# Hot-spot self-energy in the spin-fermion model: does the angle between the Fermi velocities matter?

## Question

I describe the square-lattice Hubbard model with $U/t$ = 4 and next-neighbour hopping $t'/t$ = −0.3 by a spin-fermion model, in which the electrons exchange an overdamped spin fluctuation,

$$\chi^{-1}(\mathbf q,i\Omega)=\xi^{-2}+(\mathbf q-\mathbf Q)^2+\gamma|\Omega|,\qquad \mathbf Q=(\pi,\pi).$$

I want the one-loop self-energy at a hot spot, a Fermi point $\mathbf k$ for which $\mathbf k+\mathbf Q$ is also a Fermi point, with $\gamma$ calculated from the same electrons. The two Fermi velocities have the same modulus $v$, so for a coupling $g$ I expect $\gamma\propto g^2/v^2$.

Can I put the two velocities along the coordinate axes and forget the angle between them? How does the $\sqrt\omega$ law emerge, and what happens next to the hot spot? If the angle matters, how large is the error for this band?

## Answer

The angle $\theta$ between the two velocities enters as $\gamma\propto1/\sin\theta$. Putting the velocities along the axes gives the right functional form with a wrong frequency scale. Section 2 follows that route to its **wrong** answer, sections 3 and 4 expose the error, and sections 5 and 6 repair and measure it.

### 1. Model and premises

Set $\hbar$ and the lattice constant to 1 and the temperature to zero. The letters $\omega,\nu,\Omega$ denote Matsubara frequencies, and $E$ is a real frequency. The band is

$$\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)-4t'\cos k_x\cos k_y-\mu,\tag{1}$$

with $t>0$ and $-t/2<t'<0$. The bare propagator is $G_0=1/(i\omega-\varepsilon_{\mathbf k})$, and the self-energy is defined by $G^{-1}=G_0^{-1}-\Sigma$.

The electrons couple to a real three-component field through $g\,\mathbf S\cdot\psi^\dagger\boldsymbol\sigma\psi$, where $\boldsymbol\sigma$ are the Pauli matrices, without a factor $1/2$. Each component of $\mathbf S$ has the propagator $\chi$ of the question, so $g^2$ is an energy.

Integrating out the electrons to second order adds $-2g^2\Pi$ to $\chi^{-1}$, where the 2 is the spin trace and

$$\Pi(\mathbf Q,i\Omega)=-\int\frac{d\nu}{2\pi}\int\frac{d^2k}{(2\pi)^2}\,G_0(\mathbf k,i\nu)\,G_0(\mathbf k+\mathbf Q,i\nu+i\Omega).$$

The static part is taken to be included in $\xi^{-2}+(\mathbf q-\mathbf Q)^2$. The damping is therefore defined, at small $\Omega$, by

$$\gamma|\Omega|=-2g^2\left[\Pi(\mathbf Q,i\Omega)-\Pi(\mathbf Q,0)\right].\tag{2}$$

With $\mathbf q=\mathbf Q+\mathbf p$, and a factor 3 for the three spin components, the self-energy is

$$\Sigma(\mathbf k,i\omega)=3g^2\int\frac{d\Omega}{2\pi}\int\frac{d^2p}{(2\pi)^2}\,\frac{G_0(\mathbf k+\mathbf Q+\mathbf p,\,i\omega+i\Omega)}{\xi^{-2}+p^2+\gamma|\Omega|}.\tag{3}$$

The results rest on three premises.

1. Both loops have bare electron lines, and $\gamma$ is evaluated at $\mathbf q=\mathbf Q$.
2. The dispersion is linearised about the hot spots, and the momentum integrals extend over the whole plane.
3. The momentum integral in (3) is factorised: inside $\chi$, the component of $\mathbf p$ normal to the Fermi line of the intermediate electron is given its value on that line. I use this for $|\omega|$ and the crossover frequencies found below small compared with $\gamma v^2$. For $|\omega|\ll\gamma v^2$, the width $|\omega|/v$ of the electron pole is small compared with the width $\sqrt{\xi^{-2}+\gamma|\omega|}$ of $\chi$.

**Hot spots.** From (1), $\varepsilon_{\mathbf k+\mathbf Q}-\varepsilon_{\mathbf k}=4t(\cos k_x+\cos k_y)$. Both energies vanish when

$$\cos k_x=-\cos k_y=\pm c,\qquad c=\sqrt{\frac{\mu}{4t'}},\qquad s\equiv\sqrt{1-c^2}.$$

For $4t'<\mu<0$ there are eight such points in the Brillouin zone, related by the symmetry of the square. Take the one with $\cos k_x=c$ and $\sin k_x=\sin k_y=s$. The gradients of (1) at this point and at its partner are

$$\mathbf v_1=2s\,(t-2t'c,\;t+2t'c),\qquad \mathbf v_2=-2s\,(t+2t'c,\;t-2t'c),\tag{4}$$

and both have the squared modulus $v^2=8s^2(t^2+4t'^2c^2)$.

**Two integrals.** With symmetric limits,

$$\int\frac{d\varepsilon}{i\nu-\varepsilon}=-i\pi\,\mathrm{sgn}\,\nu,\qquad \int\frac{d\nu}{2\pi}\left[\mathrm{sgn}\,\nu\;\mathrm{sgn}(\nu+\Omega)-1\right]=-\frac{|\Omega|}{\pi}.\tag{5}$$

The second holds because its integrand equals $-2$ on an interval of length $|\Omega|$ and vanishes elsewhere.

### 2. The wrong attempt

**This section contains an error, and its results are wrong.** Its equations carry the letter W.

Let $\boldsymbol\ell$ be the electron momentum measured from a hot spot. Call the energies of the two electrons in the bubble $\varepsilon_1$ and $\varepsilon_2$, and choose one axis along each velocity:

$$\varepsilon_1=v\ell_x,\qquad\varepsilon_2=v\ell_y,\qquad d^2\ell=\frac{d\varepsilon_1\,d\varepsilon_2}{v^2}.\tag{W1}$$

The two energy integrals separate. Applying (5) and summing over the eight hot spots gives

$$\Pi(\mathbf Q,i\Omega)-\Pi(\mathbf Q,0)=-\frac{8\,(-i\pi)^2}{(2\pi)^2v^2}\left(-\frac{|\Omega|}{\pi}\right)=-\frac{2|\Omega|}{\pi v^2},$$

so that (2) yields

$$\gamma_{\rm w}=\frac{4g^2}{\pi v^2}.\tag{W2}$$

In (3) the intermediate electron has the energy $vp_y$. The $p_y$ integral gives $-i\,\mathrm{sgn}(\omega+\Omega)/2v$, and the $p_x$ integral gives $1/(2\sqrt{\xi^{-2}+\gamma_{\rm w}|\Omega|})$. The sign function cancels the contributions from $|\Omega|>|\omega|$, which leaves

$$\Sigma_{\rm w}=-i\,\mathrm{sgn}\,\omega\,\frac{3g^2}{4\pi v}\int_0^{|\omega|}\frac{d\Omega}{\sqrt{\xi^{-2}+\gamma_{\rm w}\Omega}}=\frac{-2i\lambda\omega}{1+\sqrt{1+|\omega|/\omega_{\rm sf}^{\rm w}}},\tag{W3}$$

with $\lambda=3g^2\xi/(4\pi v)$ and $\omega_{\rm sf}^{\rm w}=\pi v^2/(4g^2\xi^2)$. At the critical point, $\xi\to\infty$, the velocity cancels:

$$\Sigma_{\rm w}=-i\,\mathrm{sgn}\,\omega\,\sqrt{\frac{9g^2}{16\pi}\,|\omega|}\qquad\textbf{(wrong)}.\tag{W4}$$

According to (W4), the critical self-energy at fixed $g$ would be the same for every band that has hot spots.

### 3. The symptom

The attempt has the right dimensions, and section 5 shows that its low-frequency slope and its exponent $1/2$ are also right. Checking those three properties does not reveal the error.

Instead, let $\mu\to0^-$. Then $c\to0$, the hot spots merge in pairs at $(\pm\pi/2,\pm\pi/2)$, and (4) gives $\mathbf v_2\to-\mathbf v_1$. The Fermi line and its copy shifted by $\mathbf Q$ now touch instead of crossing. Yet (W2) passes smoothly to the finite value $g^2/(2\pi t^2)$, with no sign of this change in the phase space for electron-hole pairs.

We can test that prediction on the lattice, without linearising anything. The continuation $i\Omega\to E+i0$ turns $|\Omega|$ into $-iE$, so (2) becomes

$$\gamma=2g^2\lim_{E\to0}\frac{\mathrm{Im}\,\Pi^R(\mathbf Q,E)}{E}.$$

For $E>0$ the absorptive part counts pairs with an occupied initial and an empty final state:

$$\mathrm{Im}\,\Pi^R=\pi\int\frac{d^2k}{(2\pi)^2}\,\Theta(-\varepsilon_{\mathbf k})\,\Theta(\varepsilon_{\mathbf k+\mathbf Q})\,\delta(E-\varepsilon_{\mathbf k+\mathbf Q}+\varepsilon_{\mathbf k}).$$

Substitute $\cos k_x=z+u$ and $\cos k_y=z-u$. Then

$$\varepsilon_{\mathbf k+\mathbf Q}-\varepsilon_{\mathbf k}=8tz,\qquad \varepsilon_{\mathbf k+\mathbf Q}+\varepsilon_{\mathbf k}=8|t'|\,(c^2+z^2-u^2),$$

and the four quadrants of the zone together give the measure

$$\frac{d^2k}{(2\pi)^2}\to\frac{2}{\pi^2}\frac{dz\,du}{\sqrt D},\qquad D=\left[1-(z+u)^2\right]\left[1-(z-u)^2\right].$$

The delta function fixes $z=E/8t$ and supplies a factor $1/8t$. The step functions require the sum of the two energies to lie between $-E$ and $E$. The two signs of $u$ contribute equally, so

$$\mathrm{Im}\,\Pi^R=\frac1{2\pi t}\int_{u_-}^{u_+}\frac{du}{\sqrt D},\qquad u_\pm^2=c^2+z^2\pm\frac{E}{8|t'|}.\tag{6}$$

This holds while $z+u_+<1$, with $u_-$ replaced by zero when the expression for $u_-^2$ is negative.

For $E\ll8|t'|\min(c^2,s^2)$, the interval has the length $E/(8|t'|c)$ and the integrand is $1/s^2$. Hence

$$\mathrm{Im}\,\Pi^R\simeq\frac{E}{16\pi t|t'|\,c\,s^2},\qquad \gamma=\frac{g^2}{8\pi t|t'|\,c\,s^2}.\tag{7}$$

**The lattice damping coefficient diverges as $1/c$ when the hot spots merge, whereas (W2) stays finite.** At $\mu=0$ itself, the lower limit in (6) is zero, and for small $E$

$$\mathrm{Im}\,\Pi^R\simeq\frac1{2\pi t}\sqrt{\frac{E}{8|t'|}},$$

which no finite $\gamma$ can reproduce.

The disagreement persists away from the merging point. The table compares $\mathrm{Im}\,\Pi^R/E$ from the integral (6), at $E/t$ = 0.001, with the slope $2/(\pi v^2)$ of the attempt. Both are in units of $1/t^2$.

| $\mu/t$ | lattice | attempt | attempt / lattice |
|---|---|---|---|
| −1 | 0.436 | 0.367 | 0.843 |
| −0.2 | 0.195 | 0.0901 | 0.462 |
| −0.05 | 0.339 | 0.0818 | 0.241 |

The ratio changes with $\mu$. A miscounted spin trace or number of hot spots would give a constant ratio, so the missing factor must depend on the band geometry.

### 4. The faulty line

The error is in **(W1)**. A rotation can put $\mathbf v_1$ along the first axis, but it preserves the angle $\theta$ between the velocities, taken between $0$ and $\pi$. With a suitable orientation of the second axis, the linearised energies are

$$\varepsilon_1=v\ell_x,\qquad \varepsilon_2=v(\ell_x\cos\theta+\ell_y\sin\theta).$$

The Jacobian is $|\mathbf v_1\times\mathbf v_2|=v^2\sin\theta$, and the line should read

$$d^2\ell=\frac{d\varepsilon_1\,d\varepsilon_2}{v^2\sin\theta}.\tag{8}$$

Geometrically, the states within an energy interval $\Delta$ of each Fermi line fill a strip of width $\Delta/v$. Two such strips overlap in a parallelogram of area $\Delta^2/(v^2\sin\theta)$, and (W1) replaced this parallelogram by a square.

For our band, (4) gives $|\mathbf v_1\times\mathbf v_2|=32\,t|t'|\,c\,s^2$. Dividing the cross and scalar products by $v^2$, we find

$$\sin\theta=\frac{2r}{1+r^2},\qquad\cos\theta=-\frac{1-r^2}{1+r^2},\qquad r=\frac{2|t'|c}{t}.\tag{9}$$

A right angle needs $r=1$. With your $t'$ and $c<1$, the parameter $r$ stays below 0.60, so $\theta$ is obtuse and $\sin\theta$ stays below its limiting value 0.882. No chemical potential with hot spots makes (W1) correct for this band.

### 5. The corrected derivation

**Damping.** Use (8) together with (5). All eight hot spots have the same $v$ and $\sin\theta$, so

$$\Pi(\mathbf Q,i\Omega)-\Pi(\mathbf Q,0)=-\frac{2|\Omega|}{\pi v^2\sin\theta},\qquad\boxed{\gamma=\frac{4g^2}{\pi v^2\sin\theta}}\tag{10}$$

Inserting $v^2\sin\theta=32\,t|t'|\,c\,s^2$ reproduces the lattice result (7), including its prefactor and its divergence at $c\to0$.

**Self-energy.** To cover the neighbourhood of the hot spot as well, displace the external momentum by $\delta k$ along its own Fermi line, perpendicular to $\mathbf v_1$. Resolve $\mathbf p$ into $p_\perp$ along $\mathbf v_2$ and $p_\parallel$ at right angles to it. These axes are orthogonal, so the Jacobian is 1 and $p^2=p_\perp^2+p_\parallel^2$. One such frame suffices because (3) contains a single electron line.

The displacement has a component $\delta k\sin\theta$ along $\mathbf v_2$, for a suitable choice of its positive direction. The intermediate electron therefore has the energy $v(p_\perp+\delta k\sin\theta)$, and its Fermi line lies at $p_\perp=-\delta k\sin\theta$. By premise 3 we insert this value in $\chi$, which replaces $\xi^{-2}$ by

$$\kappa^2=\xi^{-2}+\delta k^2\sin^2\theta.$$

The two momentum integrals are

$$\int\frac{dp_\perp}{2\pi}\,\frac1{i(\omega+\Omega)-v(p_\perp+\delta k\sin\theta)}=-\frac{i\,\mathrm{sgn}(\omega+\Omega)}{2v},$$

$$\int\frac{dp_\parallel}{2\pi}\,\frac1{\kappa^2+\gamma|\Omega|+p_\parallel^2}=\frac1{2\sqrt{\kappa^2+\gamma|\Omega|}}.$$

The second is even in $\Omega$. Contributions from $\Omega$ and $-\Omega$ thus cancel for $|\Omega|>|\omega|$ and add for $|\Omega|<|\omega|$, giving

$$\Sigma=-i\,\mathrm{sgn}\,\omega\,\frac{3g^2}{4\pi v}\int_0^{|\omega|}\frac{d\Omega}{\sqrt{\kappa^2+\gamma\Omega}}=-i\,\mathrm{sgn}\,\omega\,\frac{3g^2}{2\pi v\gamma}\left(\sqrt{\kappa^2+\gamma|\omega|}-\kappa\right).$$

Multiplying and dividing by the sum of the two terms in the bracket turns this into

$$\Sigma(\delta k,i\omega)=-\frac{3g^2}{2\pi v}\,\frac{i\omega}{\kappa+\sqrt{\kappa^2+\gamma|\omega|}}.\tag{11}$$

**At the hot spot**, $\kappa=1/\xi$, and

$$\boxed{\Sigma(i\omega)=\frac{-2i\lambda\omega}{1+\sqrt{1+|\omega|/\omega_{\rm sf}}}}\tag{12}$$

with

$$\lambda=\frac{3g^2\xi}{4\pi v},\qquad\omega_{\rm sf}=\frac1{\gamma\xi^2}=\frac{\pi v^2\sin\theta}{4g^2\xi^2}.$$

For $|\omega|\ll\omega_{\rm sf}$, the expansion is $\Sigma\simeq-i\lambda\omega\,[1-|\omega|/(4\omega_{\rm sf})]$. On the real axis it becomes

$$\Sigma^R(E)\simeq-\lambda E-i\,\frac{\lambda E^2}{4\omega_{\rm sf}}.\tag{13}$$

This is the Fermi-liquid form, with quasiparticle weight $Z=1/(1+\lambda)$ and quadratic damping. The slope $\lambda$ does not contain $\gamma$, which is why the attempt got it right.

For $|\omega|\gg\omega_{\rm sf}$, (12) gives

$$\Sigma\simeq-i\,\mathrm{sgn}\,\omega\,\sqrt{\omega_0|\omega|},\qquad\omega_0=4\lambda^2\omega_{\rm sf}=\frac{9g^2\sin\theta}{16\pi}.\tag{14}$$

As $\xi\to\infty$, both $\omega_{\rm sf}$ and $Z$ vanish, and (14) extends down to zero frequency. Its continuation for $E>0$ is $\Sigma^R=-(1+i)\sqrt{\omega_0E/2}$, whose real and imaginary parts are equal and exceed $E$ as $E\to0$. The modulus $v$ cancels from $\omega_0$, but the band still enters through $\theta$.

**Next to the hot spot**, (11) has the form (12) with $\lambda$ replaced by $3g^2/(4\pi v\kappa)$ and $\omega_{\rm sf}$ by $\kappa^2/\gamma$. The Fermi-liquid form therefore holds for

$$\gamma|\omega|\ll\xi^{-2}+\delta k^2\sin^2\theta.$$

The relevant distance is $|\delta k|\sin\theta$, the distance of $\mathbf k+\mathbf Q$ from the Fermi line. Even at $\xi=\infty$, a point with $\delta k\ne0$ recovers the form (13) below the crossover frequency

$$\omega^*=\frac{\delta k^2\sin^2\theta}{\gamma}=\frac{\pi v^2\,\delta k^2\sin^3\theta}{4g^2}.\tag{15}$$

### 6. The size of the error

Since $\gamma_{\rm w}=\gamma\sin\theta$, the attempt overestimates $\omega_{\rm sf}$ and $\omega_0$ by the factor $1/\sin\theta$. It overestimates the critical self-energy (14) by $1/\sqrt{\sin\theta}$, and it multiplies the quadratic damping in (13) by $\sin\theta$, making it too small. These factors depend on the band and not on $g$ or $\xi$.

The next table evaluates them for your $t'$. The filling is that of the band (1), $n=2\int d^2k\,\Theta(-\varepsilon_{\mathbf k})/(2\pi)^2$.

| $\mu/t$ | $n$ | $\theta$ in degrees | $\gamma_{\rm w}/\gamma=\sin\theta$ | $\omega_{\rm sf}^{\rm w}/\omega_{\rm sf}$ | $\Sigma_{\rm w}/\Sigma$ at $\xi=\infty$ |
|---|---|---|---|---|---|
| −1 | 0.855 | 123 | 0.843 | 1.19 | 1.09 |
| −0.2 | 1.15 | 152 | 0.462 | 2.16 | 1.47 |
| −0.05 | 1.19 | 166 | 0.241 | 4.14 | 2.04 |

The column $\sin\theta$ agrees with the last column of the table in section 3, so the Jacobian accounts for the discrepancy found there. The error grows as $\mu$ rises towards zero, where the hot spots merge.

The corrected damping (10) passes through the lattice values and diverges as $\mu\to0^-$, while the attempt (W2) lies below them and stays finite there. The figure shows $\gamma/2g^2$ in units of $1/t^2$ against $\mu/t$ at $t'/t$ = −0.3, with the three points taken from the integral (6) as $\mathrm{Im}\,\Pi^R/E$ at $E/t$ = 0.001. The ratio of the lower curve to the upper one is $\sin\theta$, and both rise on the left because $v$ vanishes as $\mu\to4t'$.

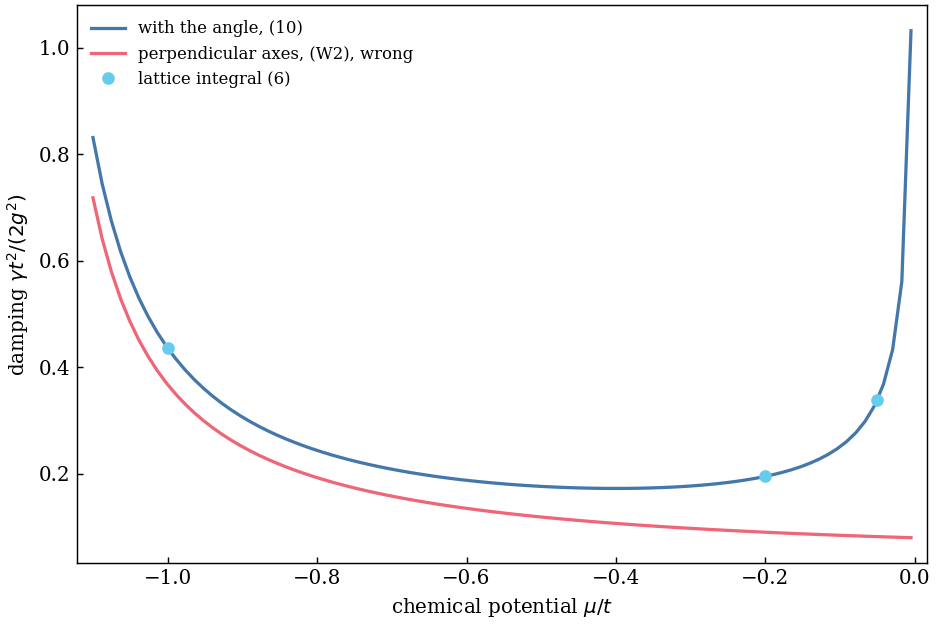

At finite $\xi$, with $x=|\omega|/\omega_{\rm sf}$, dividing (W3) by (12) gives

$$\frac{\Sigma_{\rm w}}{\Sigma}=\frac{1+\sqrt{1+x}}{1+\sqrt{1+x\sin\theta}}.$$

This ratio tends to 1 for $x\to0$ and to $1/\sqrt{\sin\theta}$ for $x\to\infty$.

Absolute values require a relation between $g$ and $U$. I model the exchanged interaction as

$$g^2\chi=\frac{U/2}{b^2\left(\xi^{-2}+p^2+\gamma|\Omega|\right)},\qquad\text{so that}\qquad g^2=\frac{U}{2b^2}.$$

Take an assumed length $b$ = 1 and an assumed correlation length $\xi$ = 10, both in lattice constants. For $U/t$ = 4 this gives $g^2/t$ = 2.0. The following values belong to the spin-fermion model with these assumed parameters, and the self-energy is evaluated at $\omega/t$ = 0.02.

| Quantity | hole-doped, correct | hole-doped, wrong | electron-doped, correct | electron-doped, wrong |
|---|---|---|---|---|
| $\mu/t$ | −1 | −1 | −0.2 | −0.2 |
| $\lambda$ | 3.63 | 3.63 | 1.80 | 1.80 |
| $\gamma t$ | 1.74 | 1.47 | 0.780 | 0.360 |
| $\omega_{\rm sf}/t$ | 0.0057 | 0.0068 | 0.0128 | 0.0278 |
| $\omega_0/t$ | 0.302 | 0.358 | 0.166 | 0.358 |
| $i\Sigma/t$ | 0.0465 | 0.0486 | 0.0276 | 0.0311 |

In both cases $\omega$ and $\omega_{\rm sf}$ are below one hundredth of $\gamma v^2$, within the range of premise 3. The frequency is also below one tenth of $8|t'|\min(c^2,s^2)$, the scale that bounds the linear damping (7).

At this frequency the attempt overestimates the self-energy by 4.5 % in the hole-doped case and by 12 % in the electron-doped case. At criticality the two errors become 8.9 % and 47 %.

For the crossover (15), the wrong $\gamma$ contributes one factor $1/\sin\theta$. If the perpendicular axes of (W1) are also used for the displacement, $\delta k\sin\theta$ is replaced by $\delta k$ and two more such factors appear. The frequency below which the Fermi-liquid form returns at criticality is then too high by a factor of 1.67 in the hole-doped case and 10.1 in the electron-doped case.